# How does the lean of a resist line change as the rinse water recedes?

Water is receding between two parallel 45 nm ArF resist lines. It fills the space between them up to a height $h$, while the spaces on their outer sides are already dry. The meniscus keeps its curvature on the way down. Do the lines lean most when the space is full, or at some height in between? How much of the lean is left at half filling?

---

## Answer

The lean is greatest when the space is full. At half filling, 7/48 of it is left. For a line of height $H$ and width $W$, the tip deflection is

$$\delta(h)=\frac{p\,h^3(4H-h)(1-\nu^2)}{2EW^3},$$

where $p$ is the pressure deficit of the water, $E$ is Young's modulus and $\nu$ is Poisson's ratio. The problems below build this up and then put in numbers.

**Conventions and premises.** The coordinate $z$ runs upward from the foot of the line, and the deflection $w(z)$ is positive toward the wet space. The line is long, uniform, linearly elastic and rigidly clamped at $z=0$. It deforms by bending alone, with small slopes, and is in static equilibrium at each water height. The water wets the walls with contact angle zero, and $h$ is the height of the contact line. The load on the line is the pressure difference between its two faces. The weight of the water and the force of the contact line along the wall are left out of the model.

### Problem 1: The pressure deficit

*A space of width $S$ holds water with surface tension $\gamma$. How far does the water pressure lie below the gas pressure, and down to what height does this value hold?*

**Solution.** Take a unit length along the lines. The liquid surface meets both walls tangentially, so surface tension pulls upward on its two edges with a total force $2\gamma$. The pressure difference pushes the surface down with a force $pS$. Equilibrium gives

$$p=\frac{2\gamma}{S}.$$

The cross-section of the surface is a semicircle of radius $S/2$, whose lowest point lies at $h-S/2$. The semicircle fits above the floor as long as $h\ge S/2$. In the range $S/2\le h\le H$ the deficit is therefore constant, if $S$ is taken as the undeformed width. "Full" means $h=H$ with this semicircle already formed.

### Problem 2: The bending stiffness

*What moment per unit length bends the line to a curvature $w''$?*

**Solution.** Let $x$ be the distance from the mid-plane of the line. Bending produces a vertical strain of magnitude $|x|\,w''$. A long line cannot strain along its length, so the stress in that direction is $\nu\sigma$, where $\sigma$ is the vertical stress. With no stress across the width, Hooke's law gives the vertical strain

$$\varepsilon=\frac{\sigma-\nu(\nu\sigma)}{E}=\frac{(1-\nu^2)\,\sigma}{E}.$$

The moment is the integral of stress times lever arm:

$$M=\frac{E\,w''}{1-\nu^2}\int_{-W/2}^{W/2}x^2\,dx=D\,w'',\qquad D=\frac{EW^3}{12(1-\nu^2)}.$$

### Problem 3: The shape of the wet part

*Find $w(z)$ for $0\le z\le h$.*

**Solution.** The dry face feels the gas pressure, and the wet face feels a pressure lower by $p$. The net load is $p$ per unit area toward the water, from the foot up to $h$. Above $h$ both faces feel the gas pressure and the load vanishes.

The moment at height $z$ comes from the load above it:

$$M(z)=\int_z^h p\,(s-z)\,ds=\frac{p\,(h-z)^2}{2}.$$

Set $Dw''=M$ and integrate with $w'(0)=0$:

$$w'(z)=\frac{p}{6D}\left[h^3-(h-z)^3\right].$$

A second integration with $w(0)=0$ gives

$$w(z)=\frac{p\,z^2\,(6h^2-4hz+z^2)}{24D}.$$

At the contact line, the deflection and slope are

$$w(h)=\frac{p\,h^4}{8D},\qquad w'(h)=\frac{p\,h^3}{6D}.$$

### Problem 4: The tip

*Find the deflection at $z=H$.*

**Solution.** Above the contact line there is no moment, so that part stays straight. It continues with the slope it has at $h$:

$$\delta=w(h)+(H-h)\,w'(h)=\frac{p\,h^4}{8D}+\frac{p\,h^3(H-h)}{6D}=\frac{p\,h^3(4H-h)}{24D}.$$

Inserting $D$ from Problem 2 gives

$$\boxed{\delta(h)=\frac{p\,h^3(4H-h)(1-\nu^2)}{2EW^3}}$$

### Problem 5: Which water height bends the line most?

*Show that $\delta$ falls throughout the recession. Find the fraction left at half filling and the height at which half the deflection is left.*

**Solution.** At constant $p$,

$$\frac{d\delta}{dh}=\frac{p\,h^2(3H-h)}{6D}>0\qquad(0<h\le H).$$

The deflection grows with $h$, so its maximum lies at the full space:

$$\delta(H)=\frac{p\,H^4}{8D}=\frac{3\,p\,H^4(1-\nu^2)}{2EW^3}.$$

The derivative also shows what each wet strip contributes. A strip of height $dh$ at the contact line carries the force $p\,dh$ and moves the tip by $p\,h^2(3H-h)\,dh/(6D)$. Each strip pulls the same way, so drying any of them reduces the lean. The factor $h^2(3H-h)$ grows with $h$ up to $H$, so the highest strips count most.

With $u=h/H$, the fraction of the full deflection is

$$\frac{\delta(h)}{\delta(H)}=\frac{u^3(4-u)}{3}.$$

At half filling this becomes

$$\frac{1}{3}\cdot\frac18\cdot\frac72=\frac{7}{48}.$$

The upper half of the water thus accounts for 41/48 of the full deflection.

Half the deflection is left when $u^3(4-u)=3/2$. The root between 0 and 1 is $u=$ 0.775, so the lean has halved while the water still stands above three quarters of the line height.

The fraction $\delta(h)/\delta(H)$ of the full deflection is plotted against the filling $h/H$, with $p$ held constant. Read from right to left, as the water recedes, the curve drops most steeply at the start and passes one half at $h/H=$ 0.775. By half filling it has flattened and lies at 7/48.

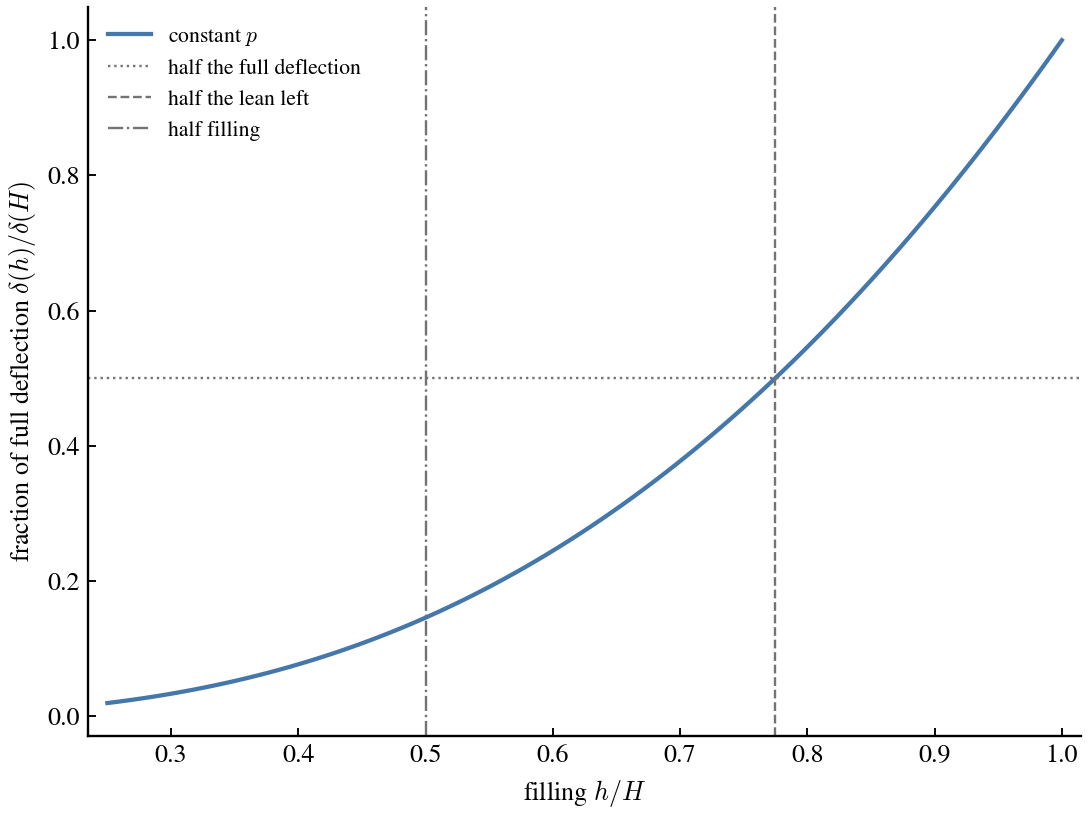

### Problem 6: Water between 45 nm ArF resist lines

*Apply the result to a model pair of lines with a wet space between them and dry spaces outside.*

**Solution.** The line width is $W=$ 45 nm. The other parameters are assumed:

- space width $S=$ 45 nm
- line height $H=$ 100 nm
- surface tension of the rinse $\gamma=$ 0.07 N/m
- Young's modulus of the resist $E=$ 2 GPa
- Poisson's ratio of the resist $\nu=$ 0.35

The contact angle of zero is an assumption of the same model. Problem 1 gives the pressure deficit

$p=2\gamma/S=$ 3.11 MPa.

It stays constant down to $h=S/2=$ 22.5 nm. The boxed formula then gives the following values, all within that range:

| Filling $h/H$ | Water height (nm) | Tip deflection (nm) | Fraction of full value |
|---|---:|---:|---:|
| 1 | 100 | 2.25 | 1 |
| 3/4 | 75 | 1.03 | 0.457 |
| 1/2 | 50 | 0.328 | 0.146 |
| 1/4 | 25 | 0.0439 | 0.0195 |

The two lines are mirror images, so each leans toward the other by $\delta$. With the space full, its opening at the top narrows from 45 nm to

$S-2\delta(H)=$ 40.5 nm.

At half filling the opening has recovered to 44.3 nm. The model lines do not touch. They lean most at the start of the recession, when the curved meniscus sits at their top edges, and they straighten as the water goes down.